Snowplow implosion under a linearly rising current

A long cylindrical column of initial radius r₀ and uniform mass density ρ is at rest. From t = 0 it carries an axial current I = S t, with constant S > 0. The snowplow model rests on these premises:

• The whole current flows in a sheath of radius r(t), which is thin compared with r and starts at r₀.
• The sheath collects all the material it meets and keeps it.
• The material inside the sheath stays at rest, carries no current and exerts no pressure.
• The return current is coaxial and lies outside the column.

SI units are used. The radial coordinate points outward, so an implosion has dr/dt < 0.

Problem 1. The magnetic force

Find the inward force per unit length on the sheath at radius r.

Solution. Ampère's law with axial symmetry gives B = 0 just inside the sheath and B = μ₀I/(2πr) just outside. Within the sheath, let f be the fraction of the current enclosed, rising from 0 to 1. Because the sheath is thin, the local field is fμ₀I/(2πr), and the layer between f and f + df carries the surface current density I df/(2πr). The inward force per unit area is therefore

p = μ₀I²/(4π²r²) ∫₀¹ f df = μ₀I²/(8π²r²) = B²/(2μ₀).

The distribution of current across the sheath drops out. Multiplication by the circumference 2πr gives the force per unit length,

F = μ₀I²/(4πr).

Problem 2. The equation of motion and its time scale

Derive the equation for r(t), and find the time unit t₀ that removes all parameters from it.

Solution. The sheath has swept the ring between r and r₀, so its mass per unit length is

m = πρ(r₀² − r²).

The collected material had no momentum before it was swept up. The radial momentum of the sheath thus changes through the magnetic force alone:

d/dt [πρ(r₀² − r²) dr/dt] = −μ₀S²t²/(4πr).

The mass stands inside the derivative because it grows during the motion. Now set x = r/r₀ and τ = t/t₀. The left side acquires the factor πρr₀³/t₀², and the right side the factor μ₀S²t₀²/(4πr₀). Division gives

d/dτ [(1 − x²) dx/dτ] = −[μ₀S²t₀⁴/(4π²ρr₀⁴)] τ²/x.

The bracket on the right equals 1 for

t₀ = [4π²ρr₀⁴/(μ₀S²)]^(1/4).

What remains is

d/dτ [(1 − x²) dx/dτ] = −τ²/x, with x = 1 at τ = 0.

The swept mass is zero at the start, so the momentum variable (1 − x²) dx/dτ also starts from zero. The equation and its starting conditions contain no parameter. If the sheath reaches the axis, it does so at t_c = τ_c t₀, where τ_c is a pure number common to all columns that satisfy the premises. Hence t_c is proportional to r₀, to ρ^(1/4) and to S^(−1/2).

Problem 3. The early motion

Find the first two terms of the inward displacement q = 1 − x for small τ.

Solution. With x = 1 − q,

(1 − x²) dx/dτ = −(2q − q²) dq/dτ = −d/dτ (q² − q³/3).

The equation of motion becomes

d²/dτ² (q² − q³/3) = τ²/(1 − q).

Try q = aτⁿ with a > 0 as the leading term. The left side starts with 2n(2n − 1)a²τ^(2n−2), and the right side with τ². Equal powers require n = 2, and equal coefficients then require 12a² = 1. Therefore

r/r₀ = 1 − (t/t₀)²/√12 + terms of order (t/t₀)⁴.

For the next term put q = aτ² + bτ⁴. Then

q² − q³/3 = a²τ⁴ + (2ab − a³/3)τ⁶ + …

Two derivatives turn the τ⁶ term into 30(2ab − a³/3)τ⁴. On the right side the τ⁴ term is aτ⁴. Equating them gives

b = 1/60 + a²/6 = 1/60 + 1/72 = 11/360,

and so

r/r₀ = 1 − τ²/√12 − 11τ⁴/360 + terms of order τ⁶.

Problem 4. An upper bound on the implosion time

Show that the sheath reaches the axis in a finite time, and bound τ_c from above.

Solution. Both q² − q³/3 and its first derivative vanish at τ = 0. Two integrations of the equation in Problem 3 give

q² − q³/3 = ∫₀^τ (τ − s) s²/(1 − q(s)) ds.

One integration shows that the derivative of q² − q³/3 is positive for τ > 0. Since 2q − q² > 0 for 0 < q < 1, the displacement q grows steadily until the sheath reaches the axis.

A first estimate uses 1/(1 − q) ≥ 1:

q² ≥ q² − q³/3 ≥ ∫₀^τ (τ − s)s² ds = τ⁴/12.

Hence q ≥ τ²/√12: the sheath is never behind its leading-order early motion. Inserting this bound into the integral sharpens the estimate to

q² − q³/3 ≥ ∫₀^τ (τ − s) s²/(1 − s²/√12) ds.

While the sheath is still outside the axis, q < 1 and the left side is smaller than 2/3. The right side grows with τ, so the axis must be reached no later than the time τ_U at which the right side equals 2/3. With τ = 12^(1/4) w, the integral is

12 [w artanh w + ½ ln(1 − w²) − w²/2],

and the condition for the bound becomes

w artanh w + ½ ln(1 − w²) − w²/2 = 1/18.

Its root between 0 and 1 is w = 0.8234, which gives

τ_c ≤ τ_U = 1.532.

Problem 5. A lower bound on the implosion time

Bound τ_c from below, so that t₀ is tied to the implosion time from both sides.

Solution. Let P = (1 − x²) dx/dτ, which is negative during the implosion. Multiplying dP/dτ = −τ²/x by P gives

d(P²/2)/dτ = −τ² (1/x − x) dx/dτ.

Because x decreases steadily, the time can be regarded as a function of position. Integration from the starting radius yields

P²/2 = ∫ₓ¹ τ(y)² (1/y − y) dy.

Every position y > x was passed before x was reached, so τ(y) ≤ τ(x). Replacing τ(y) by τ(x) gives

P² ≤ τ² G(x), where G(x) = x² − 1 − 2 ln x.

Thus (1 − x²)|dx/dτ| ≤ τ√G(x). Separating the variables and integrating to the axis gives

τ_c²/2 ≥ ∫₀¹ (1 − y²)/√G(y) dy.

The integral can be simplified. Since dG/dy = −2(1 − y²)/y,

d/dy [y√G] = √G − (1 − y²)/√G.

The product y√G vanishes at both y = 0 and y = 1, so the integrals of the two terms on the right are equal. Therefore

τ_c ≥ τ_L = [2 ∫₀¹ √(y² − 1 − 2 ln y) dy]^(1/2) = 1.363.

Together with Problem 4,

1.363 t₀ ≤ t_c ≤ 1.532 t₀.

The time t₀ is therefore the scale of the implosion, and the time of arrival on the axis is a fixed multiple of it within this interval.

Problem 6. A laser-evaporated tin column

A laser-evaporated tin column has radius r₀ = 1 mm, and its current rises for t_r = 100 ns. Model it as a uniform column at rest with an assumed tin number density n = 5 × 10¹⁶ cm⁻³. The current is assumed to rise linearly to an assumed peak I_p = 20 kA. The atomic mass is M = 118.71 amu.

(a) Find t₀ and the interval for the implosion time.
(b) Find the sheath radius at t = 25 ns from the early expansion.
(c) Find which densities let the sheath reach the axis during the current rise.

Solution. (a) The mass density is ρ = nM = 0.00986 kg/m³, and the current slope is S = I_p/t_r = 2.00 × 10¹¹ A/s. The formula of Problem 2 gives

t₀ = [4π²ρr₀⁴/(μ₀S²)]^(1/4) = 52.7 ns.

The bounds of Problems 4 and 5 then place the implosion time between 71.9 ns and 80.8 ns. The upper value is below the rise time, so the current is still rising linearly when the model sheath reaches the axis. The use of I = S t throughout the implosion is consistent.

(b) At this time τ = t/t₀ = 0.474. The leading term gives an inward displacement

r₀τ²/√12 = 64.8 µm,

and the next term adds

11r₀τ⁴/360 = 1.54 µm.

The two-term radius is r = 0.9336 mm. At this radius the sheath has swept the fraction 1 − (r/r₀)² = 0.128 of the column's mass.

(c) Arrival during the rise means τ_c t₀ ≤ t_r. With S = I_p/t_r, this condition reads

n ≤ μ₀I_p²t_r²/(4π²M r₀⁴τ_c⁴).

The upper bound τ_U inserted for τ_c gives a sufficient condition. Arrival during the rise is assured for

n ≤ 1.17 × 10¹⁷ cm⁻³.

The lower bound τ_L gives a necessary condition. The sheath cannot arrive during the rise if

n > 1.87 × 10¹⁷ cm⁻³.

Between these densities the two bounds leave the question open. The assumed density satisfies the sufficient condition, in agreement with part (a). These times and densities belong to the model column with its assumed density and peak current.

The comparison of the implosion time with the current rise in part (c) is plotted here as the two bounds on t_c against the density n, for r₀ = 1 mm, I_p = 20 kA and t_r = 100 ns. Both bounds grow with density, and the upper one crosses the rise time first. Between the two crossings the rise time lies inside the interval allowed for t_c, which is why the question stays open there.

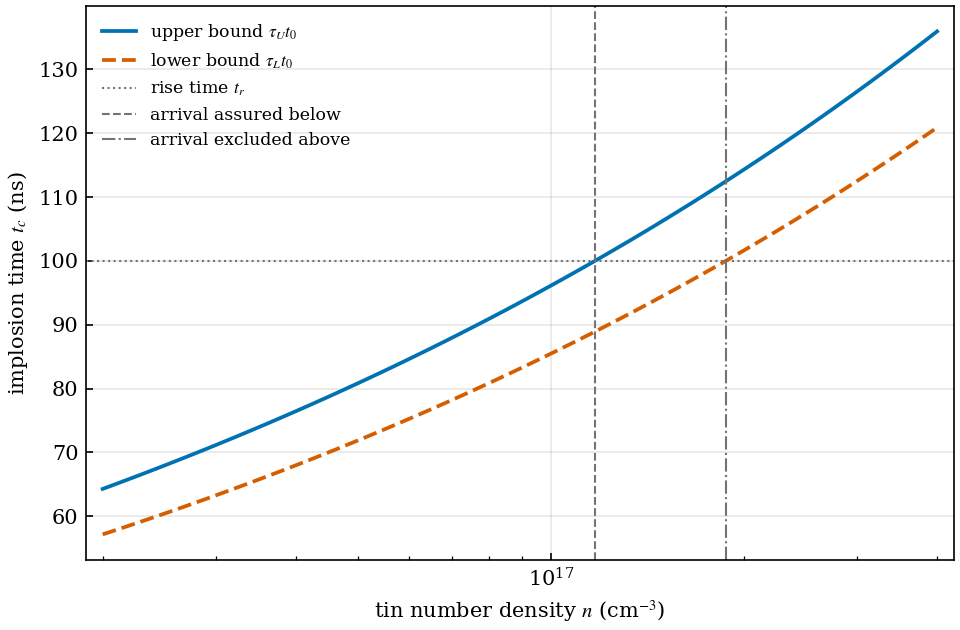

